# Coulomb interaction at the centre of a film with dielectric mismatch

Two charges $e$ in the midplane of a film interact partly through the film and partly through the medium around it. For a film of permittivity $\varepsilon_s$ and thickness $W$ in a medium of permittivity $\varepsilon_o$, the interaction energy at in-plane wavenumber $q>0$ is

$$
V(q)=\frac{e^2}{2\varepsilon_s q}\,\frac{\varepsilon_s+\varepsilon_o t}{\varepsilon_o+\varepsilon_s t},\qquad t=\tanh\frac{qW}{2}.
$$

The sections below derive this formula from Gauss's law, rewrite it as a sum over image charges, and extract its limits.

## Premises and conventions

- SI units are used. The symbols $\varepsilon_s$ and $\varepsilon_o$ are absolute permittivities, so each is a relative permittivity times $\varepsilon_0$.
- The film occupies $|z|<W/2$ and is unbounded in the plane. The outer medium fills both half-spaces $|z|>W/2$.
- Both media are linear, isotropic and local, with positive real static permittivities. The interfaces are sharp and flat and carry no free charge.
- The fields are electrostatic. Mobile carriers do not screen the interaction, so all screening comes from the two permittivities.
- Both charges lie at $z=0$, separated by the in-plane vector $\boldsymbol\rho$. For charges of opposite sign, $V$ changes sign.
- The in-plane Fourier transform and its inverse are

$$
V(q)=\int d^2\rho\; e^{-i\mathbf q\cdot\boldsymbol\rho}\,V(\rho),\qquad
V(\rho)=\int\frac{d^2q}{(2\pi)^2}\; e^{i\mathbf q\cdot\boldsymbol\rho}\,V(q).
$$

With this convention $V(\rho)$ is an energy and $V(q)$ is an energy times an area.

## Step 1: reduce the problem to one dimension

Place one charge $e$ at the origin. Gauss's law for its potential $\phi$ reads

$$
-\nabla\cdot\left[\varepsilon(z)\nabla\phi(\boldsymbol\rho,z)\right]=e\,\delta^2(\boldsymbol\rho)\,\delta(z).
$$

The permittivity depends on $z$ and not on $\boldsymbol\rho$, so different in-plane wavevectors do not mix. The transform replaces the in-plane Laplacian by $-q^2$ and $\delta^2(\boldsymbol\rho)$ by 1:

$$
-\frac{d}{dz}\left[\varepsilon(z)\frac{d\phi}{dz}\right]+\varepsilon(z)\,q^2\phi=e\,\delta(z).
$$

Here $\phi$ stands for $\phi(q,z)$. Three conditions accompany this equation:

1. At $z=\pm W/2$, continuity of the tangential electric field makes $\phi$ continuous.
2. At the same planes, the absence of free interface charge makes $\varepsilon\,d\phi/dz$ continuous.
3. For $|z|\to\infty$, the potential vanishes.

The second charge sits at $z=0$ as well, so the interaction energy is $V(q)=e\,\phi(q,0)$.

## Step 2: the solution is unique and even

Let $u$ be the difference of two solutions. It satisfies the equation without the source, and outside the film it is proportional to $e^{-q|z|}$. Multiply the equation by $u^*$ and integrate over all $z$. Integration by parts leaves no boundary terms, because $u$ and $\varepsilon u'$ are continuous and $u$ decays at infinity:

$$
\int_{-\infty}^{\infty}\varepsilon(z)\left(|u'|^2+q^2|u|^2\right)dz=0.
$$

Both terms are non-negative and $\varepsilon(z)q^2>0$, so $u=0$. The solution is therefore unique.

The permittivity profile and the source are even in $z$. Hence $\phi(q,-z)$ solves the same problem as $\phi(q,z)$, and uniqueness makes the two equal. It suffices to work at $z\ge 0$.

## Step 3: write the solution in each region

Away from the source and the interfaces, the equation is $\phi''=q^2\phi$. Its general solution in the upper half of the film is a combination of $\cosh qz$ and $\sinh qz$. In the outer medium the growing exponential is excluded by condition 3. Thus

$$
\phi=\begin{cases}
A\cosh qz+B\sinh qz, & 0\le z\le W/2,\\[2pt]
C\,e^{-q(z-W/2)}, & z\ge W/2.
\end{cases}
$$

Since $\phi(q,0)=A$, the interaction energy is $V=eA$. Three conditions fix the three constants: one at the source and two at the interface.

## Step 4: fix $B$ at the source

Integrate the one-dimensional equation over a small interval around $z=0$. The term with $q^2\phi$ vanishes as the interval shrinks, which leaves

$$
-\varepsilon_s\left[\phi'(0^+)-\phi'(0^-)\right]=e.
$$

Because $\phi$ is even, its derivative is odd and $\phi'(0^-)=-\phi'(0^+)$. Therefore

$$
\phi'(0^+)=qB=-\frac{e}{2\varepsilon_s},\qquad B=-\frac{e}{2\varepsilon_s q}.
$$

The factor 2 expresses that half of the flux leaves through each side of the midplane.

## Step 5: fix $A$ and $C$ at the interface

Set $a=qW/2$. Continuity of the potential and of the normal displacement at $z=W/2$ gives

$$
A\cosh a+B\sinh a=C,
$$

$$
\varepsilon_s\left(A\sinh a+B\cosh a\right)=-\varepsilon_o C.
$$

In the second equation a factor $q$ common to both sides has been divided out. Insert the first equation into the second and collect the terms in $A$ and $B$:

$$
A\left(\varepsilon_s\sinh a+\varepsilon_o\cosh a\right)=-B\left(\varepsilon_s\cosh a+\varepsilon_o\sinh a\right).
$$

Divide by $\cosh a$, write $t=\tanh a$, and insert $B$:

$$
A=\frac{e}{2\varepsilon_s q}\,\frac{\varepsilon_s+\varepsilon_o t}{\varepsilon_o+\varepsilon_s t}.
$$

Multiplication by $e$ gives the stated $V(q)$. The first matching equation then yields the potential at the interface:

$$
C=\frac{e}{2q\left(\varepsilon_o\cosh a+\varepsilon_s\sinh a\right)}.
$$

### Check of the source strength

Integrating the one-dimensional equation over all $z$ removes the derivative term, since the flux vanishes at infinity. The solution must therefore satisfy $\int\varepsilon q^2\phi\,dz=e$. Direct integration of the two pieces, doubled for the two sides, gives

$$
2q\left[\varepsilon_s(A\sinh a+B\cosh a)+\varepsilon_o C\right]-2q\varepsilon_s B=0+e .
$$

The bracket vanishes by the displacement condition, and the last term equals $e$ by Step 4. The prefactor of the solution thus matches one charge $e$.

## Step 6: the same result as a sum over images

Define the reflection coefficient

$$
r=\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s+\varepsilon_o},\qquad |r|<1.
$$

With $t=(1-e^{-qW})/(1+e^{-qW})$, the ratio in $V(q)$ becomes

$$
\frac{\varepsilon_s+\varepsilon_o t}{\varepsilon_o+\varepsilon_s t}
=\frac{(\varepsilon_s+\varepsilon_o)+(\varepsilon_s-\varepsilon_o)e^{-qW}}{(\varepsilon_s+\varepsilon_o)-(\varepsilon_s-\varepsilon_o)e^{-qW}}
=\frac{1+r\,e^{-qW}}{1-r\,e^{-qW}}.
$$

Since $|r\,e^{-qW}|<1$, the geometric series converges and

$$
V(q)=\frac{e^2}{2\varepsilon_s q}\left[1+2\sum_{n=1}^{\infty}r^n e^{-nqW}\right].
$$

In a homogeneous medium $\varepsilon_s$, a charge $e$ at distance $d$ from the midplane produces there the potential $e\,e^{-qd}/(2\varepsilon_s q)$. The series therefore describes the original charge together with image charges $r^n e$ at $z=\pm nW$. The images have the sign of the charge when $r>0$, that is, when $\varepsilon_s>\varepsilon_o$, and they then strengthen the interaction.

The interaction in real space follows term by term. The angular integral of the inverse transform produces the Bessel function $J_0(q\rho)$, and the radial integral is

$$
\int_0^\infty J_0(q\rho)\,e^{-qd}\,dq=\frac{1}{\sqrt{\rho^2+d^2}},
$$

where the case $d=0$ is the limit $d\to0^+$. For $\rho>0$ this gives

$$
V(\rho)=\frac{e^2}{4\pi\varepsilon_s}\left[\frac1\rho+2\sum_{n=1}^{\infty}\frac{r^n}{\sqrt{\rho^2+n^2W^2}}\right].
$$

Sum and integral may be exchanged because $|J_0|\le1$ and $\sum_n|r|^n/(nW)$ converges.

**Large separation.** For $\rho/W\to\infty$, each factor $\rho/\sqrt{\rho^2+n^2W^2}$ tends to 1 and is bounded by 1. The convergent series $\sum|r|^n$ permits taking the limit inside the sum, so

$$
\rho V(\rho)\to\frac{e^2}{4\pi\varepsilon_s}\,\frac{1+r}{1-r}=\frac{e^2}{4\pi\varepsilon_o}.
$$

Distant charges interact as if the outer medium filled all space.

**Small separation.** For $\rho/W\to0$, the image terms tend to a constant:

$$
V(\rho)-\frac{e^2}{4\pi\varepsilon_s\rho}\to\frac{e^2}{2\pi\varepsilon_s W}\sum_{n=1}^\infty\frac{r^n}{n}
=\frac{e^2}{2\pi\varepsilon_s W}\ln\frac{\varepsilon_s+\varepsilon_o}{2\varepsilon_o}.
$$

The last step uses $\sum r^n/n=-\ln(1-r)$. The diverging part of the interaction is that of the film material, and the mismatch adds a finite shift.

## Step 7: effective permittivity and crossover

Define $\varepsilon_{\rm eff}(q)$ by $V(q)=e^2/[2\varepsilon_{\rm eff}(q)\,q]$. Comparison with the result gives

$$
\varepsilon_{\rm eff}(q)=\varepsilon_s\,\frac{\varepsilon_o+\varepsilon_s t}{\varepsilon_s+\varepsilon_o t}.
$$

As $qW\to0$, $t\to0$ and $\varepsilon_{\rm eff}\to\varepsilon_o$. As $qW\to\infty$, $t\to1$ and $\varepsilon_{\rm eff}\to\varepsilon_s$. Between these limits the derivative is

$$
\frac{d\varepsilon_{\rm eff}}{dt}=\frac{\varepsilon_s(\varepsilon_s^2-\varepsilon_o^2)}{(\varepsilon_s+\varepsilon_o t)^2}.
$$

Its sign does not depend on $t$, and $t$ increases with $qW$. The effective permittivity therefore moves monotonically from the outer value to the film value.

**Long wavelengths.** Since $t=qW/2+O((qW)^3)$, expansion to first order gives

$$
\varepsilon_{\rm eff}=\varepsilon_o\left[1+q\ell+O((qW)^2)\right],\qquad
\ell=\frac W2\left(\frac{\varepsilon_s}{\varepsilon_o}-\frac{\varepsilon_o}{\varepsilon_s}\right).
$$

To this order the interaction is $V=e^2/[2\varepsilon_o q(1+q\ell)]$. The length $\ell$ is proportional to the film thickness and positive for $\varepsilon_s>\varepsilon_o$.

**Midpoint.** For $\varepsilon_s\ne\varepsilon_o$, let $q_m$ be the wavenumber at which $\varepsilon_{\rm eff}=(\varepsilon_s+\varepsilon_o)/2$. Clearing the denominators gives

$$
t_m\left(2\varepsilon_s^2-\varepsilon_s\varepsilon_o-\varepsilon_o^2\right)=\varepsilon_s(\varepsilon_s-\varepsilon_o).
$$

The bracket factors into $(2\varepsilon_s+\varepsilon_o)(\varepsilon_s-\varepsilon_o)$, so $t_m=\varepsilon_s/(2\varepsilon_s+\varepsilon_o)$. Inverting the hyperbolic tangent yields

$$
q_mW=\ln\frac{1+t_m}{1-t_m}=\ln\frac{3\varepsilon_s+\varepsilon_o}{\varepsilon_s+\varepsilon_o}.
$$

At fixed permittivities, a thinner film moves the midpoint to larger $q$ in proportion to $1/W$.

## Step 8: consequence for impurity scattering

Consider a carrier whose density is concentrated in the midplane and a fixed charge of magnitude $e$ in the same plane. For normalised plane waves on an area $S$, the matrix element between $\mathbf k$ and $\mathbf k'$ has magnitude $V(q)/S$, with $q=|\mathbf k'-\mathbf k|$. Fermi's golden rule, which treats the impurity potential to lowest order, makes the transition rate proportional to $V(q)^2$.

Compare this rate with that in a medium $\varepsilon_s$ filling all space, for the same initial and final states. The ratio is

$$
M(q)=\left[\frac{\varepsilon_s}{\varepsilon_{\rm eff}(q)}\right]^2
=\left[\frac{\varepsilon_s+\varepsilon_o t}{\varepsilon_o+\varepsilon_s t}\right]^2.
$$

For $\varepsilon_s>\varepsilon_o$ this ratio exceeds 1 at every finite $q$. It falls from $(\varepsilon_s/\varepsilon_o)^2$ at long wavelengths to 1 at short ones.

## Numerical illustration: a germanium film in Al₂O₃

Take a germanium film of thickness 4 nm. It is assigned the bulk static dielectric constant 16.2 (compiled value, Ioffe Institute, 300 K). The surrounding Al₂O₃ is modelled as an isotropic medium with an assumed relative permittivity of 9. The results below belong to this model.

At the chosen wavenumber $q=$ 0.25 nm⁻¹, the product $qW$ is 1 and $t=$ 0.462. The formulas above then give:

| Quantity | Value |
|---|---|
| Effective relative permittivity $\varepsilon_{\rm eff}/\varepsilon_0$ | 13.1 |
| Interaction $V(q)$ | 2.76 eV nm² |
| Interaction with the film permittivity everywhere | 2.23 eV nm² |
| Interaction with the outer permittivity everywhere | 4.02 eV nm² |
| Midpoint wavenumber $q_m$ | 0.207 nm⁻¹ |
| Ratio of golden-rule rates $M(q)$ | 1.52 |

The interaction lies between the two homogeneous values, as the monotonic crossover requires. The chosen $q$ is larger than $q_m$, so the effective permittivity is closer to the film value than to the outer value. Using the film permittivity everywhere would still underestimate the golden-rule rate at this $q$ by the factor 1.52.

The crossover from the outer permittivity to the film permittivity shifts to larger $q$ as the film gets thinner. The curves give $\varepsilon_{\rm eff}/\varepsilon_0$ for thicknesses of 8, 4 and 2 nm, with the relative permittivities of film and surroundings held at 16.2 and 9. Each halving of $W$ doubles the wavenumber at which the curve crosses the midpoint line.

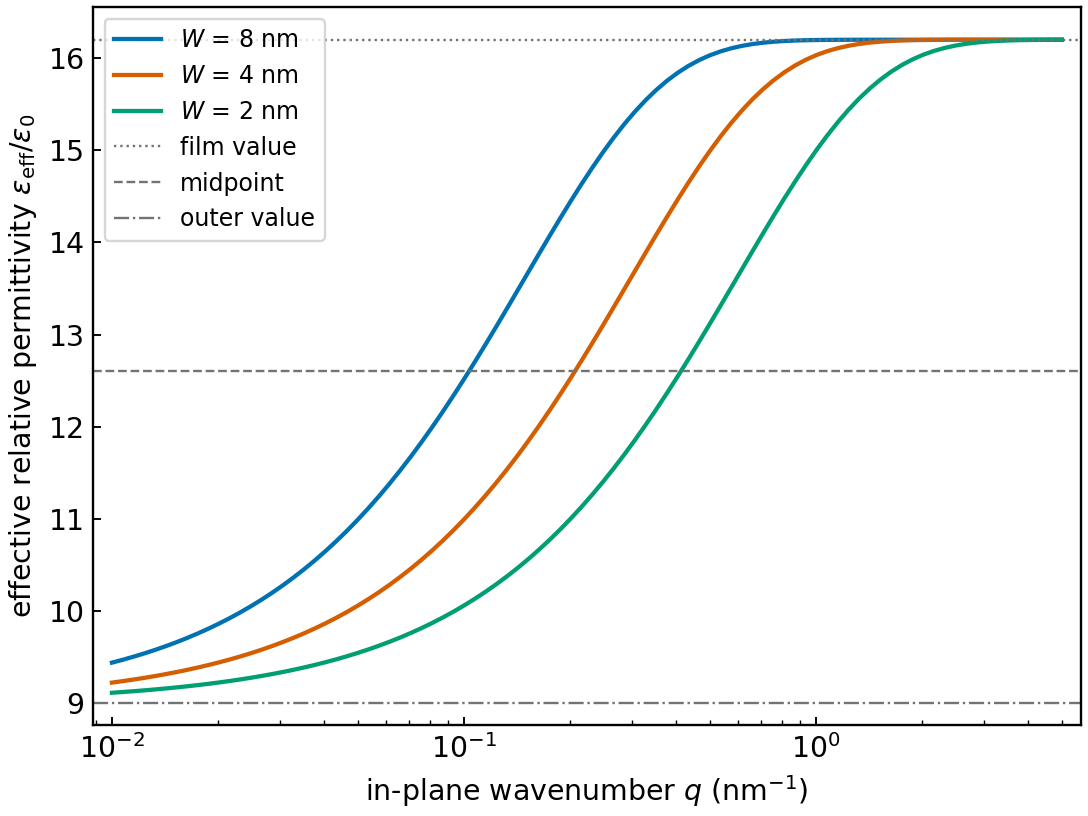

